Dear colleague,

The beam amplitudes that leave your crystal follow from one Hermitian matrix: its eigenvalues fix the Bloch waves, and its exponential carries the incident beam to the exit face. I derive both statements here and then evaluate them for a model of SrTiO₃ viewed along [001].

**Premises and conventions**

I write plane waves as $\exp(2\pi i\,\mathbf k\cdot\mathbf r)$ with the time factor $e^{-i\omega t}$. A wave number is then a reciprocal wavelength, and reciprocal-lattice vectors $\mathbf g$ carry no factor $2\pi$. The electron has charge $-e$ and rest mass $m_0$, and $h$ is Planck's constant. The results hold under four premises.

1. The electron, accelerated through a voltage $V_a$, has total energy $E=m_0c^2+eV_a$ and is scattered elastically by a static, real electrostatic potential $V(\mathbf r)$. I ignore spin and use the Klein–Gordon equation. I take $|eV|\ll E$ and drop the term quadratic in $V$.
2. The crystal is a perfect slab $0\le z\le t$ in vacuum, with a zone axis along the surface normal $z$. I replace $V$ by its average along $z$, so the vectors $\mathbf g$ that remain lie in the surface plane and form the zero-order Laue zone.
3. I keep a finite set of $N$ beams, including $\mathbf g=0$, all travelling at small angles to $z$.
4. In the high-energy limit I drop the second derivatives of the beam amplitudes with respect to $z$, omit reflected waves, and require the wave function to be continuous at both faces.

**From the wave equation to coupled beams**

The potential energy is $-eV$, so the stationary Klein–Gordon equation reads

$$-\hbar^2c^2\nabla^2\psi+m_0^2c^4\psi=(E+eV)^2\psi .$$

By premise 1, $(E+eV)^2$ becomes $E^2+2EeV$. Dividing by $\hbar^2c^2=h^2c^2/4\pi^2$ gives

$$\nabla^2\psi+4\pi^2\left[k_0^2+U(\mathbf r)\right]\psi=0, \tag{1}$$

$$k_0=\frac{\sqrt{E^2-m_0^2c^4}}{hc},\qquad U=\frac{2emV}{h^2},\qquad m=\frac{E}{c^2}.$$

Here $k_0$ is the vacuum wave number. Inside the slab, premise 2 allows the Fourier series

$$U(\mathbf r)=\sum_{\mathbf g}U_{\mathbf g}\,e^{2\pi i\,\mathbf g\cdot\mathbf r},\qquad U_{-\mathbf g}=U_{\mathbf g}^*,$$

where the second relation expresses that $V$ is real.

I absorb the mean potential into a wave number $K$ defined by $K^2=k_0^2+U_0$. If your incident beam has the component $\mathbf k_\parallel$ in the surface plane, I define the refracted wave vector $\mathbf K=(\mathbf k_\parallel,K_z)$ with $K_z=\sqrt{K^2-k_\parallel^2}$. Multiplication by the periodic potential changes a tangential wave vector by reciprocal-lattice vectors, so I expand

$$\psi(\mathbf r)=\sum_{\mathbf g}\phi_{\mathbf g}(z)\,e^{2\pi i(\mathbf K+\mathbf g)\cdot\mathbf r}. \tag{2}$$

Because $g_z=0$, the Laplacian of one term is its exponential multiplied by

$$\phi_{\mathbf g}''+4\pi iK_z\,\phi_{\mathbf g}'-4\pi^2|\mathbf K+\mathbf g|^2\phi_{\mathbf g},$$

with primes on $\phi$ denoting $d/dz$. In the product $U\psi$, the coefficient $U_{\mathbf g-\mathbf g'}$ transfers the beam $\mathbf g'$ to the beam $\mathbf g$. Exponentials with different $\mathbf g$ are orthogonal over a surface cell, so the coefficient of each retained beam in (1) must vanish:

$$\phi_{\mathbf g}''+4\pi iK_z\phi_{\mathbf g}'+4\pi^2\Big[\big(K^2-|\mathbf K+\mathbf g|^2\big)\phi_{\mathbf g}+\sum_{\mathbf g'\ne\mathbf g}U_{\mathbf g-\mathbf g'}\phi_{\mathbf g'}\Big]=0 .$$

I define the excitation error $s_{\mathbf g}$ by

$$2Ks_{\mathbf g}=K^2-|\mathbf K+\mathbf g|^2=-2\,\mathbf k_\parallel\cdot\mathbf g-g^2 ,$$

so that it is positive for a point inside the Ewald sphere. The square bracket is then a component of $A\phi$, where $\phi$ is the column of amplitudes and $A$ is the $N\times N$ matrix

$$A_{\mathbf g\mathbf g}=2Ks_{\mathbf g},\qquad A_{\mathbf g\mathbf g'}=U_{\mathbf g-\mathbf g'}\quad(\mathbf g\ne\mathbf g'). \tag{3}$$

The coupled equations become

$$\phi''+4\pi iK_z\,\phi'+4\pi^2A\,\phi=0 . \tag{4}$$

The diagonal of $A$ is real, and $A_{\mathbf g'\mathbf g}=U_{\mathbf g'-\mathbf g}=A_{\mathbf g\mathbf g'}^*$. Hence $A$ is Hermitian. By the spectral theorem it has $N$ real eigenvalues $\Lambda_j$ and an orthonormal basis of eigenvectors $C^{(j)}$.

**The Bethe eigenvalue equation**

Try $\phi=C^{(j)}e^{2\pi i\gamma z}$. By (2) this is a Bloch wave with wave vector $\mathbf K+\gamma\hat{\mathbf z}$. Substitution in (4) gives

$$\gamma^2+2K_z\gamma=\Lambda_j,\qquad \gamma_\pm=-K_z\pm\sqrt{K_z^2+\Lambda_j}. \tag{5}$$

For $|\Lambda_j|\ll K_z^2$ the root $\gamma_-$ has a normal wave number $K_z+\gamma_-$ close to $-K_z$. It describes a reflected wave, which premise 4 omits. The term $\gamma^2$ in (5) comes from $\phi''$, and dropping it leaves the single root $\gamma_j=\Lambda_j/2K_z$. This is the Bethe eigenvalue equation in the high-energy limit:

$$\boxed{A\,C^{(j)}=2K_z\gamma_j\,C^{(j)}} \tag{6}$$

At normal incidence $K_z=K$, and the eigenvalue is $2\gamma_jK$.

Equation (5) also tells you what dropping $\phi''$ costs. Dividing it by $2K_z$ gives $\gamma_j-\gamma_+=\gamma_+^2/2K_z$. Over the thickness $t$, the phase of Bloch wave $j$ is therefore changed by $\pi\gamma_+^2t/K_z$, in which $\gamma_+$ may be replaced by $\gamma_j$ to leading order. I accordingly use premise 4 under the conditions

$$|\Lambda_j|\ll K_z^2,\qquad \pi\gamma_j^2\,t/K_z\ll1\qquad\text{for all }j. \tag{7}$$

**The scattering matrix**

Without $\phi''$, equation (4) is of first order:

$$\frac{d\phi}{dz}=\frac{i\pi}{K_z}A\,\phi . \tag{8}$$

Its components are the many-beam Howie–Whelan equations,

$$\frac{d\phi_{\mathbf g}}{dz}=2\pi i\,\frac{K}{K_z}\,s_{\mathbf g}\,\phi_{\mathbf g}+\frac{i\pi}{K_z}\sum_{\mathbf g'\ne\mathbf g}U_{\mathbf g-\mathbf g'}\,\phi_{\mathbf g'} .$$

Each Bloch wave of (6) solves (8), and the eigenvectors form a basis, so the general solution is

$$\phi(z)=\sum_j b_j\,C^{(j)}e^{2\pi i\gamma_jz}.$$

Let $C$ be the unitary matrix whose columns are the $C^{(j)}$. At the entrance face $\phi(0)=Cb$, so the coefficients are $b=C^\dagger\phi(0)$. At the exit face, therefore,

$$\phi(t)=S(t)\,\phi(0),\qquad S(t)=C\,\mathrm{diag}\big(e^{2\pi i\gamma_jt}\big)\,C^\dagger .$$

Since $C^\dagger C=1$, each power of $A$ is $A^n=C\,\mathrm{diag}(\Lambda_j^n)\,C^\dagger$. Summing the exponential series and using $\pi\Lambda_j/K_z=2\pi\gamma_j$ gives the scattering matrix in closed form:

$$\boxed{S(t)=\exp\!\left(\frac{i\pi At}{K_z}\right)} \tag{9}$$

Differentiating the series term by term gives $dS/dt=(i\pi/K_z)AS$, with $S(0)=1$. Thus (9) solves the Howie–Whelan equations, and by the uniqueness theorem for linear differential equations it is the one solution with the given entrance amplitudes.

For your incident plane wave of unit amplitude, continuity at $z=0$ requires $\phi_{\mathbf g}(0)=\delta_{\mathbf g0}$. The exit amplitudes are then one column of $S$:

$$\phi_{\mathbf g}(t)=S_{\mathbf g0}(t)=\sum_jC^{(j)}_{\mathbf g}\,C^{(j)*}_0\,e^{2\pi i\gamma_jt}. \tag{10}$$

By continuity at $z=t$, each beam goes on into the vacuum with this amplitude and with tangential wave vector $\mathbf k_\parallel+\mathbf g$. I define its intensity as $I_{\mathbf g}=|\phi_{\mathbf g}(t)|^2$. With the Bloch-wave weights $w_j=|C_0^{(j)}|^2$, which sum to one, the direct beam has

$$I_0=\sum_jw_j^2+2\sum_{j<l}w_jw_l\cos\big[2\pi(\gamma_j-\gamma_l)t\big]. \tag{11}$$

Its thickness fringes thus give you differences of eigenvalues. For a diffracted beam, the term of (9) linear in $t$ gives the thin-crystal limit

$$I_{\mathbf g}\simeq\big(\pi|U_{\mathbf g}|\,t/K_z\big)^2 . \tag{12}$$

**Conservation of intensity**

Because $A$ is Hermitian, $S^\dagger=\exp(-i\pi At/K_z)$. The exponents of $S$ and $S^\dagger$ commute and add to zero, so $S^\dagger S=1$. The scattering matrix is unitary, and

$$\sum_{\mathbf g}I_{\mathbf g}=\phi(0)^\dagger S^\dagger S\,\phi(0)=1 . \tag{13}$$

The proof rests on the reality of the potential and holds for any choice of the $N$ beams. A total intensity of one therefore gives you no evidence that enough beams have been kept.

**Two beams**

For the beams $0$ and $\mathbf g$ alone, write

$$A=Ks_{\mathbf g}\,1+M,\qquad M=\begin{pmatrix}-Ks_{\mathbf g}&U_{\mathbf g}^*\\U_{\mathbf g}&Ks_{\mathbf g}\end{pmatrix}.$$

Multiplication shows that $M^2=\Omega^2\,1$, with $\Omega^2=K^2s_{\mathbf g}^2+|U_{\mathbf g}|^2$. The even and odd terms of the exponential series then sum to a cosine and a sine:

$$S=e^{i\pi Ks_{\mathbf g}t/K_z}\left[\cos\frac{\pi\Omega t}{K_z}+\frac{iM}{\Omega}\sin\frac{\pi\Omega t}{K_z}\right],\qquad I_{\mathbf g}=\frac{|U_{\mathbf g}|^2}{\Omega^2}\sin^2\frac{\pi\Omega t}{K_z}.$$

At the Bragg condition $s_{\mathbf g}=0$, the intensity passes completely from one beam to the other and back over the extinction distance $K_z/|U_{\mathbf g}|$.

**Reduction by symmetry**

Now set your beam along the zone axis, so that $\mathbf k_\parallel=0$, $K_z=K$ and $A_{\mathbf g\mathbf g}=-g^2$. Suppose a group of rotations and reflections $\rho$ about the origin leaves both the projected potential and the beam set unchanged. Then $U_{\rho\mathbf g}=U_{\mathbf g}$ and $|\rho\mathbf g|=g$, so that $A_{\rho\mathbf g,\rho\mathbf g'}=A_{\mathbf g\mathbf g'}$.

The beams fall into stars, the sets of vectors that the group carries into one another. If $\phi$ is constant on each star, relabelling the summation index gives

$$(A\phi)_{\rho\mathbf g}=\sum_{\mathbf g'}A_{\rho\mathbf g,\rho\mathbf g'}\,\phi_{\rho\mathbf g'}=(A\phi)_{\mathbf g},$$

so $A\phi$ is also constant on each star.

Let star $\mu$ have $n_\mu$ members. Define $B_{\mathbf g\mu}=1/\sqrt{n_\mu}$ for $\mathbf g$ in that star and zero otherwise. The columns of $B$ are an orthonormal basis of the vectors that are constant on stars. Since $A$ maps this space into itself, $AB=B\tilde A$, with the Hermitian reduced matrix

$$\tilde A=B^TAB,\qquad \tilde A_{\mu\nu}=\sqrt{\frac{n_\mu}{n_\nu}}\sum_{\mathbf g'\in\nu}A_{\mathbf g\mathbf g'}\quad(\mathbf g\in\mu). \tag{14}$$

The last form follows because the sum over $\mathbf g'$ is the same for all $n_\mu$ members of star $\mu$.

Repeated use of $AB=B\tilde A$ gives $A^nB=B\tilde A^n$, and hence $SB=B\tilde S$ with $\tilde S=\exp(i\pi\tilde At/K)$. The incident beam is a star by itself and is the column $\mu=0$ of $B$. Each beam of star $\mu$ therefore has the intensity

$$I_{\mathbf g}=|\tilde S_{\mu0}|^2/n_\mu . \tag{15}$$

The remaining eigenvectors of $A$ can be chosen orthogonal to the columns of $B$. They have $C_0^{(j)}=0$ and are not excited.

**A model of SrTiO₃ along [001]**

I take the cubic perovskite cell with $a$ = 3.905 Å, the compiled room-temperature value listed by Zhang (2017). With Sr at the origin, the projection has Sr at $(0,0)$, Ti and one O at $(\tfrac12,\tfrac12)$, and one O each at $(\tfrac12,0)$ and $(0,\tfrac12)$. Its point group about the origin is that of the square.

I model an atom of atomic number $Z$ by the screened potential $Ze\,e^{-r/R}/4\pi\varepsilon_0r$, with an assumed screening length $R$ = 0.2 Å for all atoms. I average it over Gaussian displacements with an assumed root-mean-square value $\sigma$ = 0.08 Å along each axis. The Fourier transform of the screened potential is

$$\frac{Ze}{\varepsilon_0}\,\frac{1}{2\pi g}\int_0^\infty e^{-r/R}\sin(2\pi gr)\,dr=\frac{Ze}{\varepsilon_0\,(4\pi^2g^2+R^{-2})},$$

and the Gaussian average multiplies it by $e^{-2\pi^2\sigma^2g^2}$. For $\mathbf g=(u,v)/a$ with integers $u$ and $v$, I add the atoms at positions $\mathbf r_n$ with their phases $e^{-2\pi i\,\mathbf g\cdot\mathbf r_n}$ and divide by the cell volume:

$$U_{uv}=\frac{2me^2}{h^2\varepsilon_0a^3}\,\frac{Z_{uv}\,e^{-2\pi^2\sigma^2g^2}}{4\pi^2g^2+R^{-2}},$$

$$Z_{uv}=Z_{\rm Sr}+(Z_{\rm Ti}+Z_{\rm O})(-1)^{u+v}+Z_{\rm O}\big[(-1)^u+(-1)^v\big].$$

The atomic numbers 38, 22 and 8 give $Z_{uv}$ = 84 when both indices are even, 52 when both are odd, and 8 otherwise.

At $V_a$ = 200 kV the wavelength is $1/k_0$ = 2.51 pm, the mass ratio is $m/m_0$ = 1.391, and $K$ = 39.87 Å⁻¹. The coefficients I need are these:

| $uv$ | $U_{uv}$ (Å⁻²) | $uv$ | $U_{uv}$ (Å⁻²) |
|---|---|---|---|
| 10 | 0.00808 | 22 | 0.04834 |
| 11 | 0.04764 | 30 | 0.00432 |
| 20 | 0.06461 | 31 | 0.02644 |
| 21 | 0.00569 | 40 | 0.03114 |

I keep the 13 beams with $g\le2/a$. They form the stars of 000, 100, 110 and 200, with 1, 4, 4 and 4 members. All the results below belong to this beam set and this model potential.

To apply (14), pick one member of a star and list its differences from the members of another. For example, $(1,0)$ differs from the four vectors $(\pm1,\pm1)$ by two vectors of type 10 and two of type 21, which gives $2U_{10}+2U_{21}$. Treating each pair of stars in this way, in the order just listed, I obtain

$$\tilde A=\begin{pmatrix}
0&2U_{10}&2U_{11}&2U_{20}\\
2U_{10}&-a^{-2}+2U_{11}+U_{20}&2U_{10}+2U_{21}&U_{10}+2U_{21}+U_{30}\\
2U_{11}&2U_{10}+2U_{21}&-2a^{-2}+2U_{20}+U_{22}&2U_{11}+2U_{31}\\
2U_{20}&U_{10}+2U_{21}+U_{30}&2U_{11}+2U_{31}&-4a^{-2}+2U_{22}+U_{40}
\end{pmatrix}.$$

Diagonalising this matrix gives the four excited Bloch waves:

| $j$ | $\Lambda_j$ (Å⁻²) | $\gamma_j$ (nm⁻¹) | $w_j$ |
|---|---|---|---|
| 1 | -0.2415 | -0.0303 | 0.112 |
| 2 | -0.0746 | -0.0094 | 0.575 |
| 3 | 0.0839 | 0.0105 | 0.030 |
| 4 | 0.2384 | 0.0299 | 0.283 |

Equation (15) gives the intensity of each single spot. The last column is the total $I_{000}+4(I_{100}+I_{110}+I_{200})$.

| $t$ (nm) | $I_{000}$ | $I_{100}$ | $I_{110}$ | $I_{200}$ | Total |
|---|---|---|---|---|---|
| 5 | 0.6578 | 0.0012 | 0.0367 | 0.0477 | 1.0000 |
| 10 | 0.1629 | 0.0063 | 0.1374 | 0.0656 | 1.0000 |
| 15 | 0.1298 | 0.0148 | 0.1951 | 0.0076 | 1.0000 |
| 20 | 0.3631 | 0.0224 | 0.1088 | 0.0280 | 1.0000 |

Both conditions (7) are met for all 13 eigenvalues of the full matrix $A$: the largest $|\Lambda_j|/K^2$ is 2.1 × 10⁻⁴, and the largest phase $\pi\gamma_j^2t/K$ at 20 nm is 2.7 × 10⁻⁴ rad.

Waves 2 and 4 carry the two largest weights. By (11), the strongest oscillation you would find in a thickness series of the model's direct beam has the period $1/(\gamma_4-\gamma_2)$ = 25.5 nm. At 10 nm the thin-crystal formula (12) would assign the twelve diffracted beams a total of 1.62, more than the incident intensity. The scattering matrix assigns them 0.8371 and leaves 0.1629 in the direct beam, as (13) requires.

The Bloch-wave sum (10) gives you the whole thickness series, which I plot as the total intensity of each star for the same 13 beams at 200 kV along [001]. The four curves add to one at every thickness: the direct beam loses most of its intensity to the 110 and 200 stars, while the 100 star stays weak. Near the marked period of 25.5 nm the direct beam recovers only in part, because waves 1 and 3 are then almost opposite in phase to waves 2 and 4.

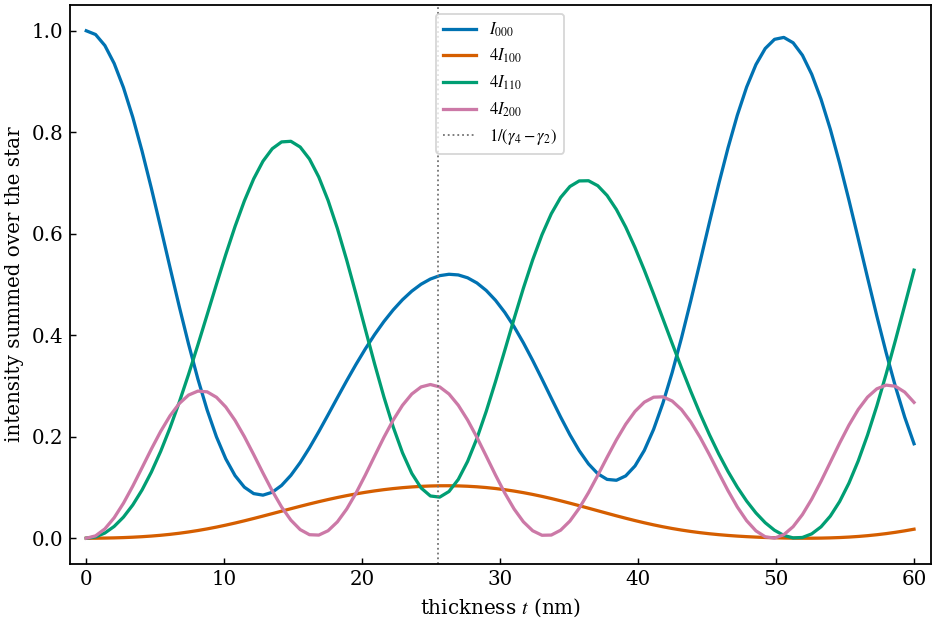

